\section*{Finite-temperature exact exchange and the sum rule of its hole}

\subsection*{Conventions}

I consider electrons of mass $m$ with the pair interaction $g/|\mathbf r-\mathbf r'|$, where $g=e^2/(4\pi\varepsilon_0\varepsilon_r)$ and $\varepsilon_r$ is the dielectric constant of a uniform medium, equal to 1 in vacuum. I write $\tau=k_BT>0$ and work in the grand-canonical ensemble at chemical potential $\mu$.

I assume that the spin densities $n_\sigma(\mathbf r)$, with $\sigma=\uparrow,\downarrow$ and total $n=n_\uparrow+n_\downarrow$, are the equilibrium densities of a non-interacting Kohn--Sham system with a local, spin-diagonal potential $v_{s\sigma}$. Its orbitals obey
\begin{equation}
\Big[-\frac{\hbar^2}{2m}\nabla^2+v_{s\sigma}(\mathbf r)\Big]\phi_{i\sigma}(\mathbf r)=\epsilon_{i\sigma}\phi_{i\sigma}(\mathbf r).
\end{equation}
For each spin I take them orthonormal and complete, with a discrete spectrum for which $\sum_i e^{-\epsilon_{i\sigma}/\tau}$ converges, and I assume that the Coulomb energies below are finite. The uniform gas will be reached as a limit of infinite volume.

A single letter $a=(i,\sigma)$ labels a spin orbital, with fermion operators $c_a^\dagger$, $c_a$ and number operator $\hat N_a=c_a^\dagger c_a$. The Kohn--Sham density operator is
\begin{equation}\label{eq:rho}
\hat\rho_s=\frac1Z\exp\Big[-\frac1\tau\sum_a(\epsilon_a-\mu)\hat N_a\Big],
\end{equation}
where $Z$ makes the trace 1. Angular brackets without a subscript mean $\langle\hat O\rangle=\mathrm{Tr}\,\hat\rho_s\hat O$.

\subsection*{Problem 1. The thermal Wick theorem for four operators}

Find $\langle c_a^\dagger c_p\rangle$ and $\langle c_a^\dagger c_b^\dagger c_qc_p\rangle$ in the state \eqref{eq:rho}.

\paragraph{Solution.}
The $\hat N_a$ commute and have eigenvalues 0 and 1. Hence $\hat\rho_s$ is diagonal in the occupation-number basis, and the weight of a configuration is a product with one factor per spin orbital. The occupations are therefore independent random variables. Orbital $a$ is empty or filled with relative weights $1$ and $e^{-(\epsilon_a-\mu)/\tau}$, so its mean occupation is
\begin{equation}\label{eq:fermi}
f_a=\frac{1}{e^{(\epsilon_a-\mu)/\tau}+1},\qquad 0<f_a<1 .
\end{equation}

A product of creation and annihilation operators has zero average unless it refills the orbitals that it empties. For two operators this gives $\langle c_a^\dagger c_p\rangle=f_a\delta_{ap}$.

For four operators I first take $a\ne b$. The pair $(p,q)$ must then be $(a,b)$ or $(b,a)$. In the first case the anticommutation rules turn the product into $\hat N_a\hat N_b$, whose average is $f_af_b$ by independence. In the second case one further interchange supplies a minus sign. Together,
\begin{equation}\label{eq:wick}
\langle c_a^\dagger c_b^\dagger c_qc_p\rangle=f_af_b\,(\delta_{ap}\delta_{bq}-\delta_{aq}\delta_{bp}).
\end{equation}
For $a=b$ the left side vanishes because $(c_a^\dagger)^2=0$, and the two terms on the right cancel. So \eqref{eq:wick} holds for all indices, and I can sum over them without restriction.

\subsection*{Problem 2. Exchange as a first-order free energy}

Scale the interaction operator $\hat W$ by a factor $\xi\ge0$ at fixed spin densities and temperature. Show that the term of the free energy linear in $\xi$ is $\xi\langle\hat W\rangle$, and use it to define the exchange free energy.

\paragraph{Solution.}
With $\hat K$ the kinetic energy operator, I define the Mermin functional by a search over density operators that yield the given spin densities:
\begin{equation}
A^\xi=\min_{\hat\rho\to n_\uparrow,n_\downarrow}\mathrm{Tr}\,\hat\rho\,\big(\hat K+\xi\hat W+\tau\ln\hat\rho\big).
\end{equation}
I assume that a minimiser $\hat\rho_\xi$ exists for $0\le\xi\le1$ and that $\langle\hat W\rangle_\xi=\mathrm{Tr}\,\hat\rho_\xi\hat W$ is continuous as $\xi\to0$.

By the Gibbs variational principle, $\hat\rho_s$ is the unique minimiser of the non-interacting grand potential. That grand potential differs from the expression searched at $\xi=0$ by $\sum_\sigma\int(v_{s\sigma}-\mu)n_\sigma\,d^3r$, which is the same for every competitor in the search. Thus $\hat\rho_0=\hat\rho_s$.

Using $\hat\rho_s$ as a trial state for $A^\xi$ gives an upper bound on $A^\xi-A^0$. Using $\hat\rho_\xi$ as a trial state for $A^0$ gives a lower bound:
\begin{equation}\label{eq:squeeze}
\xi\langle\hat W\rangle_\xi\le A^\xi-A^0\le\xi\langle\hat W\rangle .
\end{equation}
I divide by $\xi$ and let $\xi\to0$. The bounds meet, so the slope of $A^\xi$ at $\xi=0$ is $\langle\hat W\rangle$. From this slope I remove the Hartree energy $U$ and call the remainder the exchange free energy:
\begin{equation}\label{eq:def}
A_x=\langle\hat W\rangle-U[n],\qquad
U[n]=\frac g2\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
The name exact exchange refers to this definition, evaluated with the Kohn--Sham orbitals and occupations. The rest of the free energy at full coupling, $A_c=A^1-A^0-U-A_x$, is the correlation part, and the upper bound in \eqref{eq:squeeze} shows that $A_c\le0$.

\subsection*{Problem 3. The orbital formula and its sign}

Express $A_x$ through the orbitals and occupations. Show that it is not positive, and find a lower bound.

\paragraph{Solution.}
I introduce the field operator $\hat\psi_\sigma(\mathbf r)=\sum_i\phi_{i\sigma}(\mathbf r)c_{i\sigma}$ and the one-particle density matrix
\begin{equation}\label{eq:gamma}
\gamma_\sigma(\mathbf r,\mathbf r')=\langle\hat\psi_\sigma^\dagger(\mathbf r')\hat\psi_\sigma(\mathbf r)\rangle
=\sum_if_{i\sigma}\,\phi_{i\sigma}(\mathbf r)\phi_{i\sigma}^*(\mathbf r'),
\end{equation}
whose diagonal is $n_\sigma(\mathbf r)$. The pair density is
\begin{equation}
P_{\sigma\sigma'}(\mathbf r,\mathbf r')=\langle\hat\psi_\sigma^\dagger(\mathbf r)\hat\psi_{\sigma'}^\dagger(\mathbf r')\hat\psi_{\sigma'}(\mathbf r')\hat\psi_\sigma(\mathbf r)\rangle .
\end{equation}
I expand the four field operators and apply \eqref{eq:wick}. The first pair of Kronecker symbols joins operators at the same point and gives a product of densities. The second pair joins operators at different points and requires equal spins. Hence
\begin{equation}\label{eq:pair}
P_{\sigma\sigma'}(\mathbf r,\mathbf r')=n_\sigma(\mathbf r)n_{\sigma'}(\mathbf r')-\delta_{\sigma\sigma'}|\gamma_\sigma(\mathbf r,\mathbf r')|^2 .
\end{equation}
The average $\langle\hat W\rangle$ is half the integral of $\sum_{\sigma\sigma'}P_{\sigma\sigma'}$ against the pair interaction. The product of densities reproduces $U[n]$, and \eqref{eq:def} leaves
\begin{equation}\label{eq:axgamma}
A_x=-\frac g2\sum_\sigma\iint\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
I define the exchange integral, with the factor $g$ included, as
\begin{equation}
(ij|ji)_\sigma=g\iint\frac{\phi_{i\sigma}^*(\mathbf r)\phi_{j\sigma}(\mathbf r)\,\phi_{j\sigma}^*(\mathbf r')\phi_{i\sigma}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
Inserting \eqref{eq:gamma} into \eqref{eq:axgamma} then gives
\begin{equation}\label{eq:ax}
A_x=-\frac12\sum_\sigma\sum_{i,j}f_{i\sigma}f_{j\sigma}\,(ij|ji)_\sigma\le0 .
\end{equation}
The sign follows from the non-negative integrand in \eqref{eq:axgamma}. It also holds term by term: if $p(\mathbf k)$ is the Fourier transform of $\phi_{i\sigma}^*\phi_{j\sigma}$, then
\begin{equation}
(ij|ji)_\sigma=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi g}{k^2}\,|p(\mathbf k)|^2\ge0 .
\end{equation}
The sum \eqref{eq:ax} includes $i=j$. Each such term cancels the term $\tfrac12f_{i\sigma}^2(ii|ii)_\sigma$ of the Hartree energy, so no spin orbital interacts with itself in $U+A_x$, whatever its occupation.

For the lower bound I apply the Cauchy--Schwarz inequality to the sum \eqref{eq:gamma}, with the positive weights $f_{i\sigma}$:
\begin{equation}\label{eq:cs}
|\gamma_\sigma(\mathbf r,\mathbf r')|^2\le n_\sigma(\mathbf r)n_\sigma(\mathbf r').
\end{equation}
In \eqref{eq:axgamma} this yields $A_x\ge-U[n_\uparrow]-U[n_\downarrow]$.

\subsection*{Problem 4. The exchange hole and its sum rule}

Write $A_x$ as the interaction of each electron with a hole. Find the depth of the hole and its integral over space.

\paragraph{Solution.}
At a point where $n_\sigma(\mathbf r)>0$ I define the same-spin hole $h_\sigma$ by
\begin{equation}\label{eq:holedef}
P_{\sigma\sigma}(\mathbf r,\mathbf r')=n_\sigma(\mathbf r)\big[n_\sigma(\mathbf r')+h_\sigma(\mathbf r,\mathbf r')\big].
\end{equation}
Comparison with \eqref{eq:pair} shows that there is no hole between opposite spins, and that
\begin{equation}\label{eq:hole}
h_\sigma(\mathbf r,\mathbf r')=-\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{n_\sigma(\mathbf r)} .
\end{equation}
Equation \eqref{eq:axgamma} becomes
\begin{equation}\label{eq:axhole}
A_x=\frac g2\sum_\sigma\int d^3r\,n_\sigma(\mathbf r)\int d^3r'\,\frac{h_\sigma(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|} .
\end{equation}
By \eqref{eq:cs} the hole lies in the range $-n_\sigma(\mathbf r')\le h_\sigma\le0$. At coincident points it reaches the lower end, $h_\sigma(\mathbf r,\mathbf r)=-n_\sigma(\mathbf r)$, at every temperature.

To integrate the hole I write out the square of \eqref{eq:gamma}. The integral over $\mathbf r'$ acts on $\phi_{i\sigma}^*(\mathbf r')\phi_{j\sigma}(\mathbf r')$ and gives $\delta_{ij}$, so
\begin{equation}
\int|\gamma_\sigma(\mathbf r,\mathbf r')|^2\,d^3r'=\sum_if_{i\sigma}^2\,|\phi_{i\sigma}(\mathbf r)|^2 .
\end{equation}
The sum rule is therefore
\begin{equation}\label{eq:sum}
S_\sigma(\mathbf r)\equiv\int h_\sigma(\mathbf r,\mathbf r')\,d^3r'
=-\frac{\sum_if_{i\sigma}^2\,|\phi_{i\sigma}(\mathbf r)|^2}{n_\sigma(\mathbf r)} .
\end{equation}
I read the right side as minus an average of the occupations. The weights $f_{i\sigma}|\phi_{i\sigma}(\mathbf r)|^2/n_\sigma(\mathbf r)$ are non-negative and add up to 1. Each occupation is positive and does not exceed $f_\sigma^{\max}$, the occupation of the lowest orbital of that spin. With \eqref{eq:fermi},
\begin{equation}\label{eq:bounds}
-1<-f_\sigma^{\max}\le S_\sigma(\mathbf r)<0\qquad(\tau>0).
\end{equation}
If every occupation tends to 0 or 1 as $\tau\to0$, then $f^2$ and $f$ have the same limit, and $S_\sigma\to-1$ wherever the limiting density is positive.

\subsection*{Problem 5. The missing part of the hole}

Relate $1+S_\sigma$ to the fluctuation of the particle number and to the response of the density to $\mu$.

\paragraph{Solution.}
Let $\hat n_\sigma(\mathbf r)=\hat\psi_\sigma^\dagger(\mathbf r)\hat\psi_\sigma(\mathbf r)$, and let $\hat N_\sigma$ be its integral. Integrating the pair density over $\mathbf r'$ puts $\hat N_\sigma$ between the two remaining field operators. Since $\hat N_\sigma\hat\psi_\sigma=\hat\psi_\sigma(\hat N_\sigma-1)$,
\begin{equation}
\int P_{\sigma\sigma}(\mathbf r,\mathbf r')\,d^3r'=\langle\hat n_\sigma(\mathbf r)\hat N_\sigma\rangle-n_\sigma(\mathbf r).
\end{equation}
By \eqref{eq:holedef} the same integral equals $n_\sigma(\mathbf r)[\langle\hat N_\sigma\rangle+S_\sigma(\mathbf r)]$. Equating the two, I find
\begin{equation}\label{eq:cov}
1+S_\sigma(\mathbf r)=\frac{\langle\hat n_\sigma(\mathbf r)\hat N_\sigma\rangle-n_\sigma(\mathbf r)\langle\hat N_\sigma\rangle}{n_\sigma(\mathbf r)} .
\end{equation}
This step did not use \eqref{eq:wick}, so it applies to the hole \eqref{eq:holedef} of any state. In a state with a sharp value of $N_\sigma$ the covariance vanishes and the hole integrates to $-1$, at any temperature. The departure from $-1$ in \eqref{eq:sum} thus comes from the number fluctuation of the grand-canonical ensemble.

In the state \eqref{eq:rho} the occupations are independent, each with variance $f(1-f)$. The covariance in \eqref{eq:cov} is then $\sum_if_{i\sigma}(1-f_{i\sigma})|\phi_{i\sigma}(\mathbf r)|^2$, which gives \eqref{eq:sum} a second time. Differentiating \eqref{eq:fermi} gives $\tau\,\partial f/\partial\mu=f(1-f)$, and so
\begin{equation}\label{eq:response}
1+S_\sigma(\mathbf r)=\frac{\tau}{n_\sigma(\mathbf r)}\left(\frac{\partial n_\sigma(\mathbf r)}{\partial\mu}\right)_{\tau,\,v_s} .
\end{equation}
The derivative is taken at fixed Kohn--Sham potential, so that the orbitals stay fixed. Multiplying \eqref{eq:cov} by the density and integrating, I also obtain
\begin{equation}\label{eq:var}
\int n_\sigma(1+S_\sigma)\,d^3r=\langle\hat N_\sigma^2\rangle-\langle\hat N_\sigma\rangle^2=\sum_if_{i\sigma}(1-f_{i\sigma}).
\end{equation}

\subsection*{Problem 6. The hole of the uniform gas}

Take a spin-unpolarised gas of uniform density $n$ on a neutralising background. Express the hole and its integral through the reduced temperature $\theta=\tau/E_F$, where $E_F=\hbar^2k_F^2/(2m)$ and $k_F=(3\pi^2n)^{1/3}$.

\paragraph{Solution.}
The Kohn--Sham potential is a constant, which I set to zero. The orbitals are plane waves, and for a volume $V\to\infty$ the sum over orbitals becomes $V\int d^3k/(2\pi)^3$. I introduce
\begin{equation}
\eta=\frac\mu\tau,\qquad k_T=\frac{\sqrt{2m\tau}}{\hbar},\qquad \lambda=\frac{2\sqrt\pi}{k_T},
\end{equation}
so that $\theta=k_T^2/k_F^2$ and the occupation is $f_k=1/(e^{k^2/k_T^2-\eta}+1)$. My Fermi--Dirac integrals are normalised as
\begin{equation}
F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{e^{t-\eta}+1},\qquad j>-1 .
\end{equation}
An integration by parts gives $dF_{1/2}/d\eta=F_{-1/2}$.

The substitution $t=k^2/k_T^2$ in the density integral gives
\begin{equation}\label{eq:density}
n=2\int\frac{d^3k}{(2\pi)^3}f_k=\frac{2F_{1/2}(\eta)}{\lambda^3}.
\end{equation}
With $n=k_F^3/(3\pi^2)$ this becomes
\begin{equation}\label{eq:eta}
F_{1/2}(\eta)=\frac{4}{3\sqrt\pi}\,\theta^{-3/2}.
\end{equation}
The left side rises monotonically from 0 to infinity, so each $\theta$ fixes one $\eta$.

The integral of the hole is the same at every point and for both spins, and I call it $S$. Equations \eqref{eq:sum}, \eqref{eq:response} and \eqref{eq:density} give
\begin{equation}\label{eq:sgas}
S=-\frac{\int f_k^2\,d^3k}{\int f_k\,d^3k}=-1+\frac{F_{-1/2}(\eta)}{F_{1/2}(\eta)} .
\end{equation}

The density matrix depends on the separation $s=|\mathbf r-\mathbf r'|$. After the angular integration,
\begin{equation}\label{eq:gammagas}
\gamma(s)=\int\frac{d^3k}{(2\pi)^3}f_k\,e^{i\mathbf k\cdot\mathbf s}=\frac1{2\pi^2s}\int_0^\infty k\sin(ks)\,f_k\,dk .
\end{equation}
I put $y=k_Fs$ and $u=k/k_F$ and divide by $n_\sigma=k_F^3/(6\pi^2)$. The hole \eqref{eq:hole} is then
\begin{equation}\label{eq:shape}
h(s)=-\frac n2\,G(y)^2,\qquad G(y)=\frac3y\int_0^\infty\frac{u\sin(uy)\,du}{e^{u^2/\theta-\eta}+1},
\end{equation}
with $G(0)=1$. Integrating it over $4\pi s^2\,ds$ gives the real-space form of the sum rule,
\begin{equation}\label{eq:sreal}
S=-\frac2{3\pi}\int_0^\infty y^2G(y)^2\,dy .
\end{equation}

\subsection*{Problem 7. The exchange free energy of the uniform gas}

Reduce $A_x$ of the gas to a single integral over $\eta$. Find the exchange free energy per electron, $a_x=A_x/(nV)$, and the exchange part of the chemical potential, $\mu_x=\partial(A_x/V)/\partial n$ at fixed $\tau$.

\paragraph{Solution.}
The two spins cancel the factor $1/2$ in \eqref{eq:axgamma}. I insert the Fourier form \eqref{eq:gammagas} and use the transform $4\pi/k^2$ of $1/s$:
\begin{equation}
\frac{A_x}V=-\iint\frac{d^3k\,d^3k'}{(2\pi)^6}\,\frac{4\pi g\,f_kf_{k'}}{|\mathbf k-\mathbf k'|^2}.
\end{equation}
The integral of $|\mathbf k-\mathbf k'|^{-2}$ over both solid angles is $(8\pi^2/kk')\ln|(k+k')/(k-k')|$. With $x=k/k_T$, $w=k'/k_T$ and $f(x)=1/(e^{x^2-\eta}+1)$, I get
\begin{equation}\label{eq:J}
\frac{A_x}V=-\frac{g\,k_T^4}{2\pi^3}J(\eta),\qquad
J=\int_0^\infty\!\!\int_0^\infty xw\,L\,f(x)f(w)\,dx\,dw ,
\end{equation}
where $L=\ln|(x+w)/(x-w)|$.

To integrate by parts across $x=w$, I replace $L$ by the smooth function
\begin{equation}
L_\delta=\frac12\ln\frac{(x+w)^2+\delta^2}{(x-w)^2+\delta^2},\qquad\delta>0,
\end{equation}
and call the resulting integral $J_\delta$. By symmetry, its derivative with respect to $\eta$ is twice the contribution of $f(x)$. Since $2x\,\partial_\eta f(x)=-\partial_xf(x)$,
\begin{equation}
\frac{dJ_\delta}{d\eta}=-\iint wL_\delta\,[\partial_xf(x)]\,f(w)\,dx\,dw
=\iint w\,(\partial_xL_\delta)\,f(x)f(w)\,dx\,dw .
\end{equation}
The boundary terms vanish because $L_\delta=0$ at $x=0$ and $f$ decays at infinity. The product $f(x)f(w)$ is symmetric, so I may replace its coefficient by the symmetrised one,
\begin{equation}
K_\delta=\frac{w\,\partial_xL_\delta+x\,\partial_wL_\delta}{2}
=\frac12\left[\frac{(x+w)^2}{(x+w)^2+\delta^2}+\frac{(x-w)^2}{(x-w)^2+\delta^2}\right].
\end{equation}

The bound $f(x)\le e^{\eta-x^2}$ shows that $J_\delta\to0$ as $\eta\to-\infty$, so I integrate $dJ_\delta/d\eta$ from there. As $\delta$ decreases to zero, $L_\delta$ increases to $L$ and $K_\delta$ increases to 1 for $x\ne w$. The monotone convergence theorem lets me take the limit under the integrals on both sides. The double integral then factorises into the square of $\int_0^\infty f\,dx=\tfrac12\sqrt\pi\,F_{-1/2}$, and
\begin{equation}\label{eq:I}
J(\eta)=\frac\pi4\,I(\eta),\qquad I(\eta)=\int_{-\infty}^{\eta}F_{-1/2}(t)^2\,dt .
\end{equation}
With $k_T^4=16\pi^2/\lambda^4$, equation \eqref{eq:J} becomes
\begin{equation}\label{eq:axgas}
\frac{A_x}V=-\frac{2g}{\lambda^4}\,I(\eta).
\end{equation}
I divide by $n$ and use $\lambda^{-4}=\theta^2k_F^4/(16\pi^2)$:
\begin{equation}\label{eq:R}
a_x=a_x^0\,R(\theta),\qquad a_x^0=-\frac{3gk_F}{4\pi},\qquad R=\frac\pi2\,\theta^2I(\eta).
\end{equation}
Inserting the hole \eqref{eq:shape} into \eqref{eq:axhole} gives instead $a_x=-(gk_F/3\pi)\int_0^\infty yG^2\,dy$, and so a second expression for the same factor:
\begin{equation}\label{eq:rreal}
R=\frac49\int_0^\infty y\,G(y)^2\,dy .
\end{equation}

At fixed $\tau$ the length $\lambda$ is fixed, and $\mu_x$ is the ratio of the $\eta$ derivatives of \eqref{eq:axgas} and \eqref{eq:density}. These are $-2gF_{-1/2}^2/\lambda^4$ and $2F_{-1/2}/\lambda^3$, so
\begin{equation}\label{eq:mux}
\mu_x=-\frac g\lambda\,F_{-1/2}(\eta).
\end{equation}

\subsection*{Problem 8. The cold and the hot gas}

Find the leading behaviour of $S$ and $R$ for $\theta\to0$ and for $\theta\to\infty$.

\paragraph{Solution.}
For $\theta\to0$, equation \eqref{eq:eta} sends $\eta\to+\infty$. The occupation becomes a step, and $F_j\sim\eta^{j+1}/\Gamma(j+2)$. Then \eqref{eq:eta} gives $\eta\sim1/\theta$. Also $F_{-1/2}^2\sim4\eta/\pi$, so $I\sim2\eta^2/\pi$, and the ratio $F_{-1/2}/F_{1/2}$ behaves as $3/(2\eta)$. Therefore
\begin{equation}\label{eq:cold}
1+S\sim\frac32\,\theta,\qquad R\to1,\qquad \mu_x\to\mu_x^0=-\frac{gk_F}{\pi}.
\end{equation}
This identifies $a_x^0$ as the exchange energy per electron at zero temperature. With the step occupation, the integral in \eqref{eq:shape} ends at $u=1$ and gives
\begin{equation}\label{eq:G0}
G_0(y)=\frac{3(\sin y-y\cos y)}{y^3}.
\end{equation}

For $\theta\to\infty$ the fugacity $z=e^\eta$ tends to zero. Expanding the occupation in powers of $z$ gives $F_j=z-z^2/2^{j+1}+O(z^3)$. It follows that $S=-z/2^{3/2}+O(z^2)$ and $I=z^2/2+O(z^3)$. From \eqref{eq:eta}, $z\sim4\theta^{-3/2}/(3\sqrt\pi)$, and hence
\begin{equation}
S\sim-\frac{\sqrt2}{3\sqrt\pi}\,\theta^{-3/2},\qquad R\sim\frac4{9\theta}.
\end{equation}
The uniform gas thus approaches $S=-1$ in one limit and $S=0$ in the other. Neither end of the interval $-1<S_\sigma<0$ can be moved inward by a constant that is independent of temperature.

As $\theta$ rises, the content $-S$ of the hole, plotted from \eqref{eq:sgas} and \eqref{eq:eta}, falls steadily from nearly one electron towards zero, and at $\theta=1$ it is already down to 0.207. It stays below the occupation $f^{\max}$ of the state $k=0$, as \eqref{eq:bounds} requires. The hole starts to lose content while that state is still almost full, because the occupations near the Fermi level are the first to fluctuate.

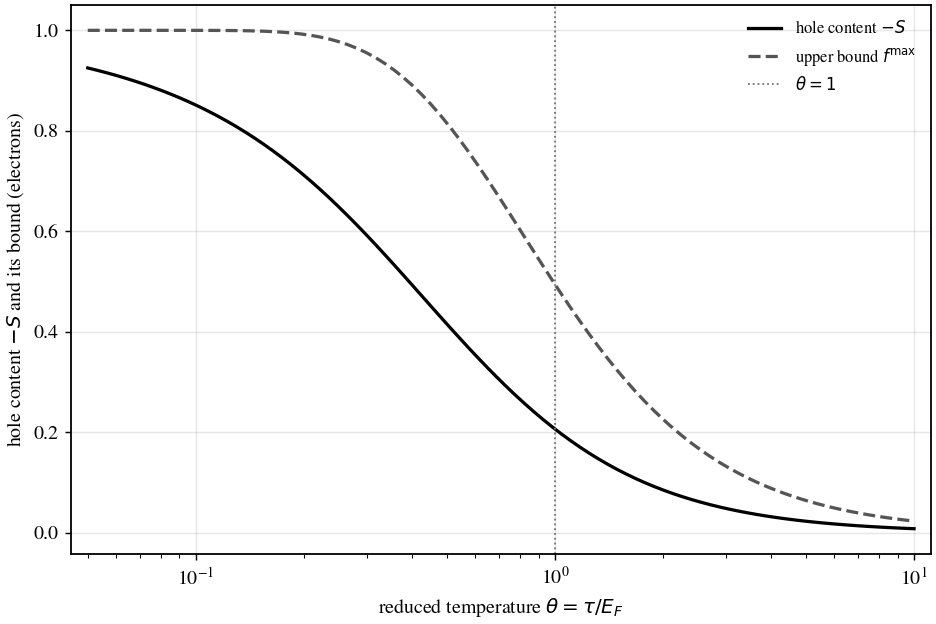

\subsection*{Problem 9. The uniform gas at $\theta=1$}

Evaluate the sum rule, the shape of the hole and the exchange free energy at $\theta=1$. For the dimensional values, let the gas be the conduction electrons of a model doped semiconductor at $T=300$ K. The model has one isotropic parabolic band with an assumed effective mass $m=0.1\,m_e$, an assumed dielectric constant $\varepsilon_r=12$, and ionised donors smeared into the neutralising background.

\paragraph{Solution.}
I begin with the quantities fixed by $\theta$ alone. Equation \eqref{eq:eta} requires $F_{1/2}=0.7523$, and its root is $\eta=-0.0215$. Since $\eta$ is negative, even the state $k=0$ is less than half filled: $f^{\max}=0.495$. The bound \eqref{eq:bounds} already tells me that the hole contains less than half an electron.

At this $\eta$ I find $F_{-1/2}=0.5968$ and $I=0.2416$. Equations \eqref{eq:sgas} and \eqref{eq:R} give
\begin{equation}
S=-0.2067,\qquad R=0.3794.
\end{equation}
As a check I integrate the hole in real space by quadrature. Equation \eqref{eq:sreal} gives $-0.2067$ and equation \eqref{eq:rreal} gives $0.3794$, in agreement. By \eqref{eq:var}, the variance of the particle number of the Kohn--Sham gas is $1+S=0.793$ times the mean number.

The depth of the hole relative to the spin density, $-h/n_\sigma=G^2$, follows from \eqref{eq:shape} and \eqref{eq:G0}:
\begin{center}
\begin{tabular}{ccc}
\hline
$k_Fs$ & $\theta=0$ & $\theta=1$ \\
\hline
0 & 1 & 1 \\
1 & $0.816$ & $0.565$ \\
2 & $0.427$ & $0.095$ \\
3 & $0.119$ & $0.003$ \\
\hline
\end{tabular}
\end{center}
The thermal hole keeps its full depth at $s=0$ and is shallower than the zero-temperature hole at each of the other three separations.

The dimensional values belong to the model semiconductor. The condition $\theta=1$ means $E_F=\tau=25.9$ meV. This fixes $k_F=0.260\ \mathrm{nm}^{-1}$, the density $n=5.97 \times 10^{17}\ \mathrm{cm}^{-3}$ and the thermal length $\lambda=13.6$ nm. At this density and zero temperature, \eqref{eq:R} and \eqref{eq:cold} give $a_x^0=-7.46$ meV and $\mu_x^0=-9.95$ meV. At $\theta=1$, equations \eqref{eq:R} and \eqref{eq:mux} give
\begin{equation}
a_x=-2.83\ \mathrm{meV},\qquad \mu_x=-5.26\ \mathrm{meV}.
\end{equation}

To separate the content of the hole from its extent, I define a range $\ell$ through the mean inverse distance within the hole. Equation \eqref{eq:axhole} then factorises:
\begin{equation}
\frac1\ell=\frac1S\int\frac{h(s)}{s}\,d^3s,\qquad a_x=\frac{gS}{2\ell}.
\end{equation}
At zero temperature $S=-1$, so $\ell_0=2\pi/(3k_F)=8.04$ nm. At $\theta=1$ the range is $\ell=\ell_0|S|/R=4.38$ nm, which is shorter.

Heating the gas at fixed density from $\theta=0$ to $\theta=1$ therefore reduces the content of the exchange hole from one electron to $0.207$ of an electron, while the mean inverse distance within the hole grows by a factor $1.84$. The product of the two factors is $R=0.379$, the fraction of the zero-temperature exchange energy that remains as exchange free energy at $\theta=1$.